# Resolution of a regression-based pressure-decay test

## Premises and sign convention

I want the smallest leak that a straight-line fit to pressure readings can resolve in a closed manifold, given noisy readings and a drifting gas temperature. I take these premises:

1. The manifold has a fixed volume $V$ and holds an ideal gas at uniform temperature. All pressures are absolute. At the start, $s=0$, the pressure is $p_0$ and the temperature $T_0$.
2. Gas leaves at a constant molar rate. I express the leak as a throughput referred to $T_0$,
$$Q=-RT_0\,\frac{dn}{ds},$$
so that $Q>0$ means outward flow. Some gas remains at the end of the test, so $Qt<p_0V$.
3. The temperature changes linearly by $\theta$ over the duration $t$: $T(s)=T_0+\theta s/t$, with $|\theta|<T_0$.
4. I take $N\ge 2$ readings at equal intervals, the first at $s=0$ and the last at $s=t$:
$$s_i=\frac{i\,t}{N-1},\qquad i=0,\dots,N-1.$$
5. Each reading is $y_i=p(s_i)+\varepsilon_i$. The errors $\varepsilon_i$ are independent, with mean zero and the same standard deviation $\sigma$. The times carry no error.

## The fitted slope

I centre the times with $u_i=s_i-t/2$. The readings are symmetric about the midpoint, so $\sum u_i=0$ and $\sum u_i^3=0$. I fit $a+bu_i$ by minimising $\sum(y_i-a-bu_i)^2$. Setting the derivatives with respect to $a$ and $b$ to zero gives
$$\sum y_i-Na-b\sum u_i=0,\qquad \sum u_iy_i-a\sum u_i-b\sum u_i^2=0.$$
Because $\sum u_i=0$, the second equation no longer contains $a$, and
$$b=\frac{\sum u_iy_i}{S},\qquad S=\sum u_i^2.$$

At constant temperature the ideal-gas law gives $dp/ds=-Q/V$. My leak estimate is therefore
$$\hat Q=-Vb.$$

## Noise of the estimate

The slope is a linear combination of the readings with weights $u_i/S$. For independent errors the variances add:
$$\operatorname{Var}(b)=\sigma^2\sum\frac{u_i^2}{S^2}=\frac{\sigma^2}{S}.$$

Now I need $S$. With $u_i=\dfrac{t}{N-1}\left(i-\dfrac{N-1}{2}\right)$, the sum to evaluate is
$$\sum_{i=0}^{N-1}\left(i-\frac{N-1}{2}\right)^2=\sum i^2-\frac{N(N-1)^2}{4}.$$
I insert $\sum i^2=(N-1)N(2N-1)/6$ and factor:
$$\frac{N(N-1)}{12}\left[2(2N-1)-3(N-1)\right]=\frac{N(N-1)(N+1)}{12}.$$
Multiplying by $t^2/(N-1)^2$ gives
$$S=\frac{t^2N(N+1)}{12(N-1)}.$$
Since $\sigma_Q=V\sigma/\sqrt S$,
$$\boxed{\sigma_Q=\frac{V\sigma}{t}\sqrt{\frac{12(N-1)}{N(N+1)}}}$$

Two readings give $\sigma_Q=\sqrt2\,V\sigma/t$, which is the error of a simple difference. Three readings give the same value, because the middle one has $u_i=0$ and hence no weight in the slope. To see what further readings do at fixed $t$, I write $f(N)=(N-1)/[N(N+1)]$ and form
$$\frac{f(N+1)}{f(N)}=\frac{N^2}{(N+2)(N-1)}=\frac{N^2}{N^2+N-2}.$$
This ratio is below one for $N>2$, so from three readings onward each added reading lowers $\sigma_Q$.

If I instead fix the sampling interval $\tau$ and lengthen the test, then $t=(N-1)\tau$ and
$$\sigma_Q=\frac{V\sigma}{\tau}\sqrt{\frac{12}{N(N^2-1)}}.$$

## Bias from temperature drift

Integrating premise 2 gives $n(s)=n_0-Qs/(RT_0)$. With $p=nRT/V$ and $p_0=n_0RT_0/V$,
$$p(s)=\left(p_0-\frac{Qs}{V}\right)\left(1+\frac{\theta s}{T_0t}\right).$$
Expanded, this is
$$p(s)=p_0+\left(-\frac QV+\frac{p_0\theta}{T_0t}\right)s-\frac{Q\theta}{VT_0t}\,s^2.$$

The fit is linear in the readings, so I can treat each term separately. The constant contributes no slope, and $s$ contributes slope one. For the quadratic term I write $s_i^2=u_i^2+tu_i+t^2/4$. Then
$$\frac{\sum u_is_i^2}{S}=\frac{\sum u_i^3+t\sum u_i^2+(t^2/4)\sum u_i}{S}=t.$$
The expected slope follows, and multiplication by $-V$ gives
$$\langle\hat Q\rangle=Q\left(1+\frac{\theta}{T_0}\right)-\frac{Vp_0\theta}{T_0t}.$$

For a tight manifold, $Q=0$, the fit thus reports an apparent leak of magnitude
$$\boxed{|Q_T|=\frac{Vp_0|\theta|}{T_0t}}$$
Cooling, $\theta<0$, imitates an outward leak. Warming shifts the estimate the other way and can hide one. The magnitude does not contain $N$, so extra readings within the same duration leave it unchanged.

## From uncertainty to resolution

Here I add two premises: the errors are Gaussian, and the drift is known to satisfy $|\theta|\le\Theta<T_0$. I define the drift allowance
$$B=\frac{Vp_0\Theta}{T_0t}$$
and declare a leak when $\hat Q$ exceeds the threshold
$$Q_c=B+k\sigma_Q,\qquad k>0.$$

**False alarm.** For $Q=0$ the mean of $\hat Q$ is at most $B$. As a linear combination of independent Gaussian errors, $\hat Q$ is itself Gaussian with standard deviation $\sigma_Q$. The threshold lies at least $k\sigma_Q$ above the mean, so the false-alarm probability is at most
$$P_k=\int_k^\infty\frac{e^{-x^2/2}}{\sqrt{2\pi}}\,dx=\frac12\operatorname{erfc}\frac{k}{\sqrt2}.$$

**Missed leak.** For $Q>0$ I rearrange the mean as
$$\langle\hat Q\rangle=Q+\frac{\theta}{T_0}\left(Q-\frac{p_0V}{t}\right).$$
The bracket is negative because $Qt<p_0V$. The mean is therefore lowest at the strongest warming, $\theta=\Theta$, where it equals $Q(1+\Theta/T_0)-B$. To keep the miss probability at or below $P_k$, this lowest mean must lie at least $k\sigma_Q$ above $Q_c$:
$$Q\left(1+\frac{\Theta}{T_0}\right)-B\ge B+2k\sigma_Q.$$
The smallest leak that satisfies the condition is
$$\boxed{Q_{\min}=\frac{2(B+k\sigma_Q)}{1+\Theta/T_0}}$$
I call this the resolution of the test. It applies when $Q_{\min}t<p_0V$, as premise 2 requires.

Setting $B=\sigma_Q$ gives the drift at which the thermal bias equals one standard deviation of the noise:
$$\Theta_*=\frac{\sigma T_0}{p_0}\sqrt{\frac{12(N-1)}{N(N+1)}}.$$
Both $V$ and $t$ have cancelled. At a given $N$, the required temperature stability depends on the relative pressure noise $\sigma/p_0$ and on $T_0$.

## Numerical illustration: an exhaust manifold

I test a model exhaust manifold of 200 litres, filled with air at 1.1 bar absolute and 295 K. I take 61 readings over 600 s, which puts them 10 s apart. I use an assumed reading noise of 10 Pa and an assumed drift bound $\Theta$ of 0.1 K. For the decision I choose $k$ = 3.

| Quantity | Value |
|---|---|
| Noise of the leak estimate, $\sigma_Q$ | 0.00145 Pa m³/s |
| Drift allowance, $B$ | 0.0124 Pa m³/s |
| Decision threshold, $Q_c$ | 0.0168 Pa m³/s |
| Resolution, $Q_{\min}$ | 0.0336 Pa m³/s |
| Bound on each error probability, $P_k$ | 0.135 percent |
| Drift that matches the noise, $\Theta_*$ | 0.0117 K |

The drift allowance is 8.55 times the noise of the estimate, so in this model temperature contributes more to the threshold than the $k\sigma_Q$ term does. If I let $N$ grow without limit at the same duration and with independent errors, $\sigma_Q$ tends to zero and the resolution tends to $2B/(1+\Theta/T_0)$ = 0.0249 Pa m³/s. Going below that value at this filling pressure, volume and starting temperature takes a tighter bound on the temperature drift or a longer test with the same total drift bound.

At small drift bounds the curves for finite $N$ level off, and the plateau lies lower when there are more readings. Plotted is the resolution $Q_{\min}$ against $\Theta$ for several $N$, with $V$ = 200 litres, $p_0$ = 1.1 bar, $T_0$ = 295 K, $t$ = 600 s, $\sigma$ = 10 Pa and $k$ = 3 held fixed. Towards large $\Theta$ the curves draw together along the limit $N\to\infty$, where extra readings gain little.

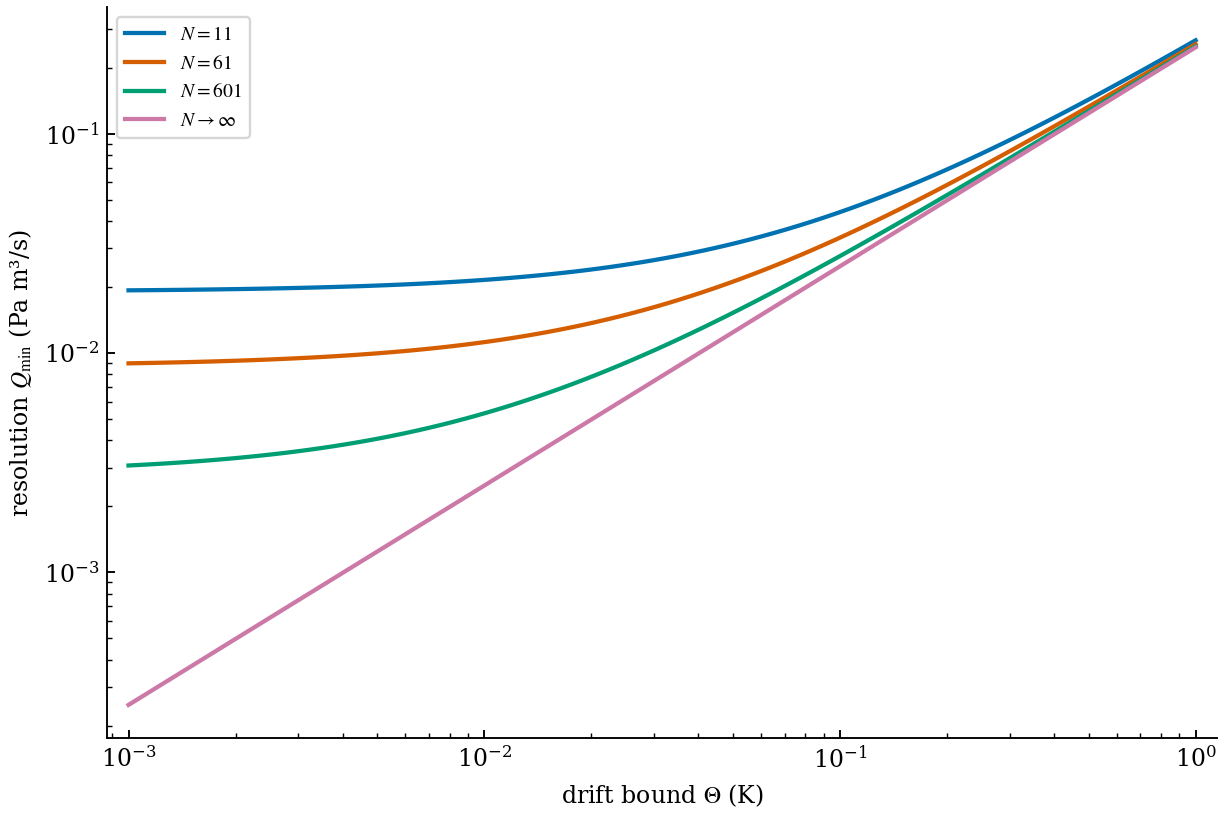

